MAXIMUM GATE-INTERRUPTIBLE CURRENT OF A GTO FINGER

A gate turn-off thyristor (GTO) stops conducting when its gate removes majority carriers from one base faster than the rest of the device supplies them. In the model below, two questions fix the largest current that the gate can interrupt. How much gate current is needed? How much can the base carry sideways to the gate contacts? Cover the text below each "Predict" until you have written down your own answer.

1. PREMISES AND CONVENTIONS

The thyristor is treated as two coupled bipolar transistors. The gated transistor has the gate contact on its base, and its emitter is a long finger of width S and length L. The other transistor has its emitter at the far main terminal. All currents and voltages below are magnitudes, and current densities refer to the finger area S L.

• J is the current density at the far main terminal. The load holds it fixed while turn-off begins.
• J_E is the current density through the finger emitter.
• J_g is the current density extracted by the gate.
• α_g and α_o are the common-base current gains of the gated and the other transistor. Both lie between 0 and 1, and α_g + α_o > 1. They are constant, and leakage currents are set to zero.
• R_s is the sheet resistance of the gated base under the finger. It is constant.
• V_GE is the allowed reverse voltage between gate and finger emitter. It is written V_GK when the finger is the cathode.

Three further premises define the model. First, J, J_E and J_g are uniform over the finger; the lateral voltage does not alter how the current divides. Second, gate contacts at the same potential run along both long sides, directly at the finger edges, and end effects are left out. Third, the emitter metal is an equipotential, and turn-off requires that no point of the emitter junction remain forward biased while the necessary extraction flows.

2. THE EXTRACTION THAT IS NEEDED

Current conservation for the whole device gives

J = J_E + J_g, so J_E = J − J_g.   (1)

Now count majority carriers in the gated base. The other transistor delivers the current density α_o J to this base. The gated transistor consumes (1 − α_g) J_E, the part of its emitter current that does not reach its collector. The gate removes J_g.

Predict: what is the rate of change of the stored majority charge Q per unit area?

It is supply minus consumption minus extraction:

dQ/dt = α_o J − (1 − α_g) J_E − J_g.

Insert (1) and collect terms:

dQ/dt = α_o J − (1 − α_g) J + (1 − α_g) J_g − J_g
      = (α_g + α_o − 1) J − α_g J_g.   (2)

The charge falls when the right side is negative. Since α_g is positive, this means

J_g > J / G, with G = α_g / (α_g + α_o − 1).   (3)

G is the turn-off gain: the ratio of main current to gate current at the threshold.

Check that the threshold is physically allowed. Subtracting 1 gives

G − 1 = (1 − α_o) / (α_g + α_o − 1) > 0.

Thus J/G is smaller than J, and the emitter current J_E at the threshold is positive, as the balance assumed.

3. THE SIDEWAYS FLOW

Place x = 0 at the middle of the finger, with the gate contacts at x = ±S/2. Let K(x) be the lateral current per unit finger length that crosses position x on its way between the base and the right-hand contact.

Predict: is K constant, linear or quadratic in x?

By symmetry, no lateral current crosses the middle, so K(0) = 0. Each strip of width dx adds J_g dx. Therefore

dK/dx = J_g, and K(x) = J_g x for 0 ≤ x ≤ S/2.   (4)

Let v(x) be the reverse voltage across the emitter junction. A sheet carrying K has a voltage gradient of magnitude R_s K. The gate imposes the reverse bias, so v increases towards the gate:

dv/dx = R_s K(x) = R_s J_g x.

Integrating from the middle gives

v(x) = v(0) + R_s J_g x² / 2.   (5)

The same profile holds on the left side by symmetry. The middle is the least reverse-biased point and the edges are the most reverse-biased points.

Predict: what voltage is lost between an edge and the middle?

Put x = S/2 in (5):

v(S/2) − v(0) = R_s J_g S² / 8.   (6)

One factor 1/2 comes from integrating a linearly growing current. The factor 1/4 comes from squaring the half-width.

4. THE EXTRACTION THAT IS AVAILABLE

Two limits apply: v(S/2) ≤ V_GE protects the edge, and v(0) ≥ 0 removes forward bias from the middle. Because v rises from the middle to the edge, these two limits cover every point in between. Subtracting them bounds the lateral drop by V_GE, and (6) then gives

J_g ≤ J_g,max = 8 V_GE / (R_s S²).   (7)

This value can be reached: set the edge to V_GE, and the middle is then at zero bias.

5. JOINING THE TWO CONDITIONS

Predict: which of J_g,max and J_max depends on the transistor gains?

The available extraction (7) contains no gain. The needed extraction (3) does. The gate can interrupt J when the available amount exceeds the needed amount, J_g,max > J/G. Hence J must lie below

J_max = G J_g,max = 8 G V_GE / (R_s S²).   (8)

At J = J_max the charge in (2) stands still even at full extraction, so J_max is the upper boundary of the interruptible range. Multiplying by the finger area gives the boundary for the finger current:

I_max = J_max S L = 8 G V_GE L / (R_s S).   (9)

Predict: what replaces the 8 in (8) if one of the two gate contacts is removed?

All extracted current then crosses towards one edge. With x measured from the ungated edge, the drop is R_s J_g S²/2, so the 8 becomes 2. Two-sided extraction raises J_max by a factor of 4.

6. WHAT HIGHER GAINS DO

Predict: if both gains increase, does J_max rise or fall at fixed V_GE, R_s and S?

Differentiate G:

∂G/∂α_g = −(1 − α_o) / (α_g + α_o − 1)²,
∂G/∂α_o = −α_g / (α_g + α_o − 1)².

Both derivatives are negative. A higher α_o increases the supply α_o J of majority carriers, and a higher α_g reduces their consumption (1 − α_g) J_E. In either case G falls, so the gate must extract a larger share 1/G of the main current. J_max falls.

7. NUMERICAL ILLUSTRATION: A MODEL 4H-SiC GTO AT 475 K

The model has a p-type emitter finger (the anode) on an n-type gated base; the far terminal is the cathode. The following values are assumed for 475 K:

• gains α_g = 0.80 and α_o = 0.50, increased from assumed reference gains of 0.70 and 0.45;
• allowed reverse voltage V_GE = 20 V;
• finger width S = 100 µm and length L = 2 mm;
• base electron density n = 1.5 × 10¹⁷ cm⁻³, electron mobility μ = 300 cm²/(V s) and conducting base thickness W = 2 µm.

Step 1. With electrons carrying the lateral current, the conductivity is q n μ, where q is the elementary charge. A layer of thickness W has

R_s = 1 / (q n μ W) = 694 Ω per square.

Step 2. The increased gains give α_g + α_o − 1 = 0.30 and

G = 2.67.

Step 3. Equation (7) gives the available extraction density:

J_g,max = 2310 A/cm².

Step 4. Equation (8) gives the boundary of the interruptible range:

J_max = 6150 A/cm².

Step 5. The finger current at this boundary is

I_max = 12.3 A.

The gate current is I_max/G = 4.61 A, of which each side contact carries 2.31 A.

Predict: what would the reference gains give if every other value stayed the same?

The reference turn-off gain is 4.67, and the boundary is 1.08 × 10⁴ A/cm². The increased gains therefore reduce J_max to 0.571 of its reference value. The maximum gate current is the same in both cases, because (7) contains no gain. These numbers belong to the model with its assumed parameters.

J_max is lower for α_g = 0.80 than for α_g = 0.70 at every α_o shown, and the gap narrows as α_o rises. The plot shows J_max against α_o for these two values of α_g, with V_GE = 20 V, R_s = 694 Ω per square and S = 100 µm held fixed. Both curves fall towards the horizontal line J_g,max, which does not depend on the gains.

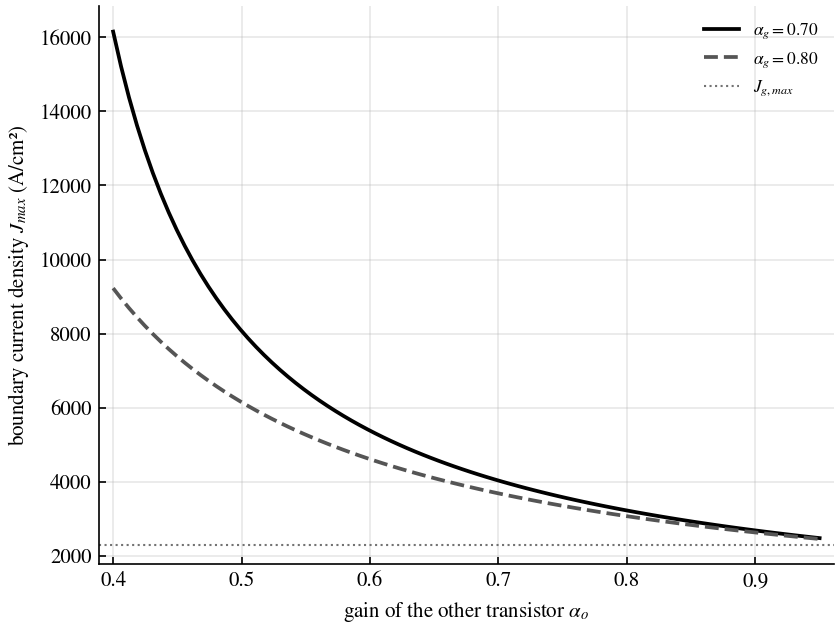

Last check. At the boundary, v(0) = 0 and (5) becomes v(x) = V_GE (2x/S)². Halfway between the middle and an edge, the reverse bias is V_GE/4, or 5 V here.